\textbf{Student:} I want to know where the cross section of a whole hydrogenic shell comes from, and why a classical orbit should have any say in it.

\textbf{Lecturer:} Here are the premises. One electron moves nonrelativistically around a fixed point nucleus of charge $Z$. The light is weak and enters through the electric dipole term. The $n^2$ orbital states of level $n$ are equally populated, and $\sigma_n$ is the cross section per electron. I use atomic units, $\hbar=m_e=e^2/(4\pi\varepsilon_0)=1$, so that $c=1/\alpha$, lengths are in $a_0$ and energies in $E_h$. The photon energy is $\omega$ and the binding energy is $I_n=Z^2/(2n^2)$.

\textbf{Student:} Start with quantum mechanics, then. I don't accept an orbit yet.

\textbf{Lecturer:} A field $F\cos\omega t$ along $z$ gives the golden-rule rate $2\pi|F\langle f|z|i\rangle/2|^2$, where final states are normalised per unit energy. The intensity is $cF^2/(8\pi)$. Absorbed power divided by intensity is
\begin{equation}
\sigma_{i\to f}=4\pi^2\alpha a_0^2\,\omega\,|\langle f|z|i\rangle|^2 .
\end{equation}
For $l\to l+1$ the squared angular element of $\cos\theta$ is $[(l+1)^2-m^2]/[(2l+1)(2l+3)]$. Its sum over $m$ is
\begin{equation}
\sum_{m=-l}^{l}\frac{(l+1)^2-m^2}{(2l+1)(2l+3)}=\frac{l+1}{3}.
\end{equation}
The transition $l\to l-1$ has the same elements with $l$ lowered by one, so its sum is $l/3$. Averaging over the $n^2$ states gives
\begin{equation}
\sigma_n=\frac{4\pi^2\alpha a_0^2}{3}\,\frac{\omega}{n^2}\sum_{l=0}^{n-1}\left[l\,R_{l,l-1}^2+(l+1)R_{l,l+1}^2\right],
\label{shell}
\end{equation}
with $R_{l,l'}=\int_0^\infty P_{nl}\,r\,P_{El'}\,dr$ and $E=\omega-I_n$. Here $P$ is $r$ times the radial wave function.

\textbf{Student:} That is a sum of oscillating integrals. Where does the orbit enter?

\textbf{Lecturer:} Through the WKB form of $P$. Put $L=l+\tfrac12$ and let
\begin{equation}
k(r)=\sqrt{2E+\frac{2Z}{r}-\frac{L^2}{r^2}}
\end{equation}
be the radial momentum, which is also the radial speed. With $\varphi=\int_{r_0}^r k\,dr$ measured from the inner turning point $r_0$,
\begin{equation}
P_{nl}=\sqrt{\frac{4}{T_nk}}\cos\!\left(\varphi-\frac{\pi}{4}\right),\qquad
P_{El'}=\sqrt{\frac{2}{\pi k}}\cos\!\left(\varphi'-\frac{\pi}{4}\right).
\end{equation}

\textbf{Student:} Those two prefactors decide the answer. Justify them.

\textbf{Lecturer:} For the bound state, $\cos^2$ averages to $\tfrac12$ and $\int dr/k$ from one turning point to the other is half the radial period $T_n$. The norm is therefore 1. For the continuum, put a wall far out. The states then have some long period $T$ and prefactor $\sqrt{4/(Tk)}$, and their level spacing is $2\pi/T$. Multiplying the squared prefactor by the density of states $T/(2\pi)$ gives $2/(\pi k)$, from which the wall has dropped out.

The bound period follows from the same spacing rule,
\begin{equation}
\frac{2\pi}{T_n}=\frac{d}{dn}\left(-\frac{Z^2}{2n^2}\right)=\frac{Z^2}{n^3},\qquad T_n=\frac{2\pi n^3}{Z^2}.
\label{period}
\end{equation}

\textbf{Student:} The two states have different energies and different angular momenta. Whose orbit do you use?

\textbf{Lecturer:} An orbit of energy zero, and I owe you the condition for it. The scale of angular momentum will turn out to be
\begin{equation}
\Lambda=\left(\frac{2Z^2}{\omega}\right)^{1/3}=\left(4n^2\,\frac{I_n}{\omega}\right)^{1/3}.
\label{lambda}
\end{equation}
An orbit with $L\sim\Lambda$ passes the nucleus at $r\sim\Lambda^2/Z$. There the ratio of $\omega$ to the potential energy $Z/r$ is of order $\omega\Lambda^2/Z^2=2/\Lambda$. Since $I_n$ and $E$ do not exceed $\omega$, they are small by the same ratio. A change of $L$ by one is a relative change of order $1/\Lambda$. So I take the leading order for $\Lambda\gg1$, and in that order both states share one zero-energy $k(r)$ in their prefactors.

\textbf{Student:} But not in their phases, or the integral would know nothing of $\omega$.

\textbf{Lecturer:} Right. The phases need the first-order difference. With $l'=l+\Delta$ and $\Delta=\pm1$, use $\partial k/\partial E=1/k$ and $\partial k/\partial L=-L/(r^2k)$. Along the orbit $dr/k=dt$ and $L\,dt/r^2=d\theta$, with $t$ and $\theta$ counted from the perihelion. Because $k$ vanishes at $r_0$, the shift of $r_0$ adds nothing in first order. Hence
\begin{equation}
\varphi'-\varphi=\omega t-\Delta\,\theta .
\end{equation}
The product of the two cosines is half the cosine of the difference plus half the cosine of the sum. The sum has a phase that runs through an amount of order $\Lambda$ over the relevant range, so its integral drops out in leading order. What is left is
\begin{equation}
R_\Delta=\sqrt{\frac{2}{\pi T_n}}\int_0^\infty r\cos(\omega t-\Delta\theta)\,dt
=\frac{1}{\sqrt{2\pi T_n}}\int_{-\infty}^{\infty} r\cos(\omega t-\Delta\theta)\,dt .
\end{equation}
The second form holds because the integrand is even in $t$. With $x=r\cos\theta$ and $y=r\sin\theta$,
\begin{equation}
R_\Delta=\frac{X+\Delta\,Y}{\sqrt{2\pi T_n}},\qquad
X=\int_{-\infty}^{\infty} x\cos\omega t\,dt,\quad Y=\int_{-\infty}^{\infty} y\sin\omega t\,dt .
\label{fourier}
\end{equation}
The matrix element has become a Fourier component of the classical orbit.

\textbf{Student:} On an open orbit $x$ and $y$ grow without bound. Your integrals don't converge.

\textbf{Lecturer:} Not along the real axis, so their meaning has to be fixed. The zero-energy orbit is a parabola with semi-latus rectum $p=L^2/Z$. With $\tau=\tan(\theta/2)$,
\begin{equation}
x=\frac p2(1-\tau^2),\quad y=p\,\tau,\quad r=\frac p2(1+\tau^2),\quad
t=\frac{L^3}{2Z^2}\left(\tau+\frac{\tau^3}{3}\right).
\label{parabola}
\end{equation}
Put $w=\omega L^3/(2Z^2)$, so that $\omega t=w(\tau+\tau^3/3)$. On the line $\tau=u+i$ with real $u$,
\begin{equation}
e^{i\omega t}=e^{-2w/3}\,e^{-wu^2}\,e^{iwu^3/3},
\end{equation}
which decays like a Gaussian. I define the integrals on that line.

\textbf{Student:} Is that the integral you had, or a more convenient one?

\textbf{Lecturer:} In the original matrix element $P_{nl}$ ends the integrand smoothly at radii far beyond $p$. The phase $\omega t$ has no stationary point on the real axis, since $dt/d\tau\propto1+\tau^2$. Repeated integration by parts therefore removes the smooth outer part in leading order. The shifted line keeps the same inner part and discards the same outer part.

Now integrate by parts once, with no end terms on the shifted line:
\begin{equation}
X=\frac{i}{\omega}\int\frac{dx}{d\tau}\,e^{i\omega t}d\tau=-\frac{ip}{\omega}\int\tau\,e^{i\omega t}d\tau,\qquad
iY=\frac{ip}{\omega}\int e^{i\omega t}d\tau .
\end{equation}
The Airy function has the representation $2\pi\,\mathrm{Ai}(s)=\int e^{i(q^3/3+sq)}dq$. Setting $q=w^{1/3}\tau$ and $s=w^{2/3}$, and differentiating once in $s$ for the integral with the factor $\tau$, gives
\begin{equation}
X=-\frac{2\pi p}{\omega}\,\frac{\mathrm{Ai}'(s)}{s},\qquad
Y=\frac{2\pi p}{\omega}\,\frac{\mathrm{Ai}(s)}{\sqrt s}.
\label{XY}
\end{equation}

\textbf{Student:} And now an ugly sum over $l$ with squares of Airy functions?

\textbf{Lecturer:} It is a total derivative. First note that $s=L^2/\Lambda^2$, so $\Lambda$ is indeed the scale of $L$, and $p/s=\Lambda^2/Z$. In leading order both weights $l$ and $l+1$ in \eqref{shell} become $L$. The cross terms cancel between $\Delta=+1$ and $\Delta=-1$, and
\begin{equation}
\sum_l\left[l\,R_{l,l-1}^2+(l+1)R_{l,l+1}^2\right]\to\int L\,\frac{X^2+Y^2}{\pi T_n}\,dL
=\frac{1}{2\pi T_n}\int_0^\infty (X^2+Y^2)\,d(L^2).
\end{equation}

\textbf{Student:} The shell stops at $l=n-1$, yet you integrate to infinity. And WKB is doubtful at $l=0$.

\textbf{Lecturer:} The top of the shell lies at $s\approx n^2/\Lambda^2$. At fixed $\omega/I_n$ this grows like $n^{2/3}$, and $\mathrm{Ai}$ decays exponentially. At the other end, values of $l$ of order one fill a part of the $s$ range of order $1/\Lambda^2$, where the integrand stays finite. Both changes vanish as $\Lambda\to\infty$ at fixed $\omega/I_n$.

Insert \eqref{XY} and $d(L^2)=\Lambda^2ds$:
\begin{equation}
\int_0^\infty(X^2+Y^2)\,d(L^2)=\frac{4\pi^2\Lambda^6}{\omega^2Z^2}\int_0^\infty\left[\mathrm{Ai}'(s)^2+s\,\mathrm{Ai}(s)^2\right]ds .
\end{equation}
Airy's equation $\mathrm{Ai}''=s\,\mathrm{Ai}$ makes the bracket equal to $d(\mathrm{Ai}\,\mathrm{Ai}')/ds$. The upper limit gives zero, so
\begin{equation}
\int_0^\infty\left[\mathrm{Ai}'^2+s\,\mathrm{Ai}^2\right]ds=-\mathrm{Ai}(0)\,\mathrm{Ai}'(0)
=\frac{1}{3\,\Gamma(\frac13)\Gamma(\frac23)}=\frac{1}{2\pi\sqrt3}.
\label{airy}
\end{equation}
The last step is the reflection formula, $\Gamma(\frac13)\Gamma(\frac23)=2\pi/\sqrt3$. With $\Lambda^6=4Z^4/\omega^2$,
\begin{equation}
\int_0^\infty(X^2+Y^2)\,d(L^2)=\frac{8\pi Z^2}{\sqrt3\,\omega^4}.
\end{equation}

\textbf{Student:} So the $\sqrt3$ comes from the Airy function at the origin. Put it together.

\textbf{Lecturer:} From \eqref{shell} and \eqref{period},
\begin{equation}
\sigma_n^{\rm K}=\frac{4\pi^2\alpha a_0^2}{3}\,\frac{\omega}{n^2}\,\frac{Z^2}{4\pi^2n^3}\,\frac{8\pi Z^2}{\sqrt3\,\omega^4}
=\frac{8\pi\alpha a_0^2}{3\sqrt3}\,\frac{Z^4}{n^5\omega^3}.
\end{equation}
Since $I_n^3=Z^6/(8n^6)$, this is Kramers' cross section, written with $\hbar$ restored:
\begin{equation}
\sigma_n^{\rm K}=\frac{64\pi}{3\sqrt3}\,\alpha a_0^2\,\frac{n}{Z^2}\left(\frac{I_n}{\hbar\omega}\right)^3,\qquad \hbar\omega\ge I_n .
\label{kramers}
\end{equation}
The constant $64\pi\alpha a_0^2/(3\sqrt3)$ is 7.91 Mb, where 1 Mb is $10^{-18}$ cm$^2$.

\textbf{Student:} You dropped terms all along the way. What happens to them?

\textbf{Lecturer:} They are collected in the bound-free Gaunt factor, defined by
\begin{equation}
\sigma_n=\sigma_n^{\rm K}\;g_n(\omega),
\label{gaunt}
\end{equation}
where $\sigma_n$ is the quantum result \eqref{shell}. The derivation shows that $g_n\to1$ when $n\to\infty$ at fixed $\hbar\omega/I_n$, because $\Lambda$ then grows like $n^{2/3}$.

\textbf{Student:} Then for large $n$ I may set $g=1$ at any photon energy?

\textbf{Lecturer:} The premise is $\Lambda\gg1$, and \eqref{lambda} shows that $\Lambda$ falls as $\omega$ rises. If you hold $n$ fixed and raise $\omega$ far enough, you leave the premise.

\textbf{Student:} I'd like to see a $g$ that owes nothing to WKB.

\textbf{Lecturer:} Take the threshold, $E\to0$. The radial equation $P''+[2Z/r-l'(l'+1)/r^2]P=0$ has the regular solution
\begin{equation}
P_{0l'}(r)=\sqrt{2r}\,J_{2l'+1}\!\left(\sqrt{8Zr}\right).
\label{zero}
\end{equation}
Its prefactor is fixed at large $r$. There $J_\nu(z)$ has the squared amplitude $2/(\pi z)$, so $P_{0l'}$ has the squared amplitude $4r/(\pi\sqrt{8Zr})$. With $k=\sqrt{2Z/r}$ this equals $2/(\pi k)$, the value required for normalisation per unit energy.

With $\rho=Zr$ the bound function is $\sqrt Z$ times its $Z=1$ form, and \eqref{zero} is $1/\sqrt Z$ times its own. One factor $1/Z$ comes from $r$ and one from $dr$, so $R_{l,l'}=\mathcal R_{l,l'}/Z^2$, where $\mathcal R_{l,l'}$ is the integral for $Z=1$. Dividing \eqref{shell} by \eqref{kramers} at $\omega=I_n$ gives
\begin{equation}
g_n(I_n)=\frac{\sqrt3\,\pi}{32\,n^5}\sum_{l=0}^{n-1}\left[l\,\mathcal R_{l,l-1}^2+(l+1)\mathcal R_{l,l+1}^2\right],
\label{gthr}
\end{equation}
in which $Z$ has cancelled.

\textbf{Student:} Try it where your premise is weakest, on 1s.

\textbf{Lecturer:} With $P_{10}=2\rho e^{-\rho}$, expand $J_3$ in its power series and integrate term by term:
\begin{equation}
\mathcal R_{0,1}=2\sqrt2\int_0^\infty\!\rho^{5/2}e^{-\rho}J_3(\sqrt{8\rho})\,d\rho
=8\sum_{j=0}^\infty\frac{(-2)^j(j+4)}{j!}=16\,e^{-2}.
\end{equation}
Then $g_1(I_1)=8\sqrt3\,\pi e^{-4}=$ 0.797. Here $\Lambda$ is 1.59, which is hardly large.

\textbf{Student:} Now a case with real numbers. What about the $n=4$ level of Li$^{2+}$?

\textbf{Lecturer:} Set $Z=3$ and stay at threshold, within the fixed-nucleus model. The binding energy is $I_4=$ 7.65 eV and $\Lambda=$ 4.00. Kramers' formula \eqref{kramers} gives
\begin{equation}
\sigma_4^{\rm K}(I_4)=\frac{64\pi}{3\sqrt3}\,\alpha a_0^2\,\frac49=3.51\ \text{Mb}.
\end{equation}
For the Gaunt factor I need the bound functions at $Z=1$,
\begin{equation}
P_{4l}(\rho)=\frac18\sqrt{\frac{(3-l)!}{(4+l)!}}\;\rho\left(\frac\rho2\right)^{l}e^{-\rho/4}\,L_{3-l}^{(2l+1)}\!\left(\frac\rho2\right),
\end{equation}
where $L_{3-l}^{(2l+1)}$ is the associated Laguerre polynomial. Numerical integration against \eqref{zero} gives these squares:
\begin{center}
\begin{tabular}{ccc}
$l$ & $\mathcal R_{l,l-1}^2$ & $\mathcal R_{l,l+1}^2$\\
\hline
0 & -- & 443.9\\
1 & 102.2 & 652.5\\
2 & 32.9 & 687.4\\
3 & 6.1 & 392.8
\end{tabular}
\end{center}

\textbf{Student:} Does the orbit get even one of these entries right?

\textbf{Lecturer:} For $l=2\to3$, equations \eqref{fourier} and \eqref{XY} with $L=\tfrac52$ give 646.8, within a tenth of the table's entry. The whole table, put into \eqref{gthr}, gives $g_4(I_4)=$ 0.925, so the gap to 1 is less than half of that for 1s. The threshold cross section per electron, averaged over the shell, is
\begin{equation}
\sigma_4(I_4)=g_4\,\sigma_4^{\rm K}=3.25\ \text{Mb}.
\end{equation}

The plot below sets the table's entries, as points, against the squares of \eqref{fourier} with \eqref{XY}, as curves over $L=l+\tfrac12$, for $n=4$ and $Z=1$ at threshold. The orbit reproduces the dominance of $l\to l+1$ over $l\to l-1$. For $l\to l+1$ its curve runs below the quantum values at $l=0$, 1 and 2 and above the one at $l=3$.

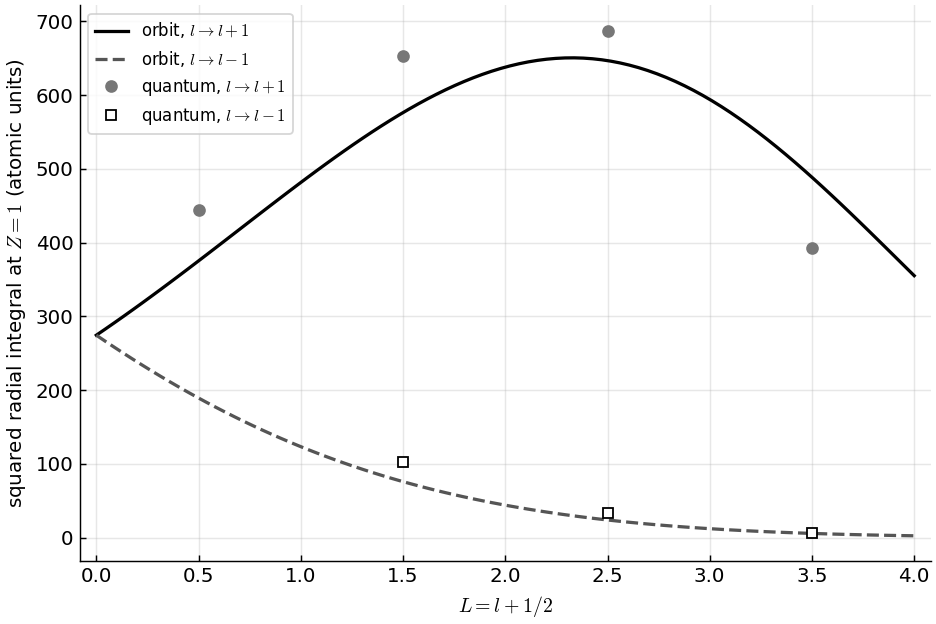

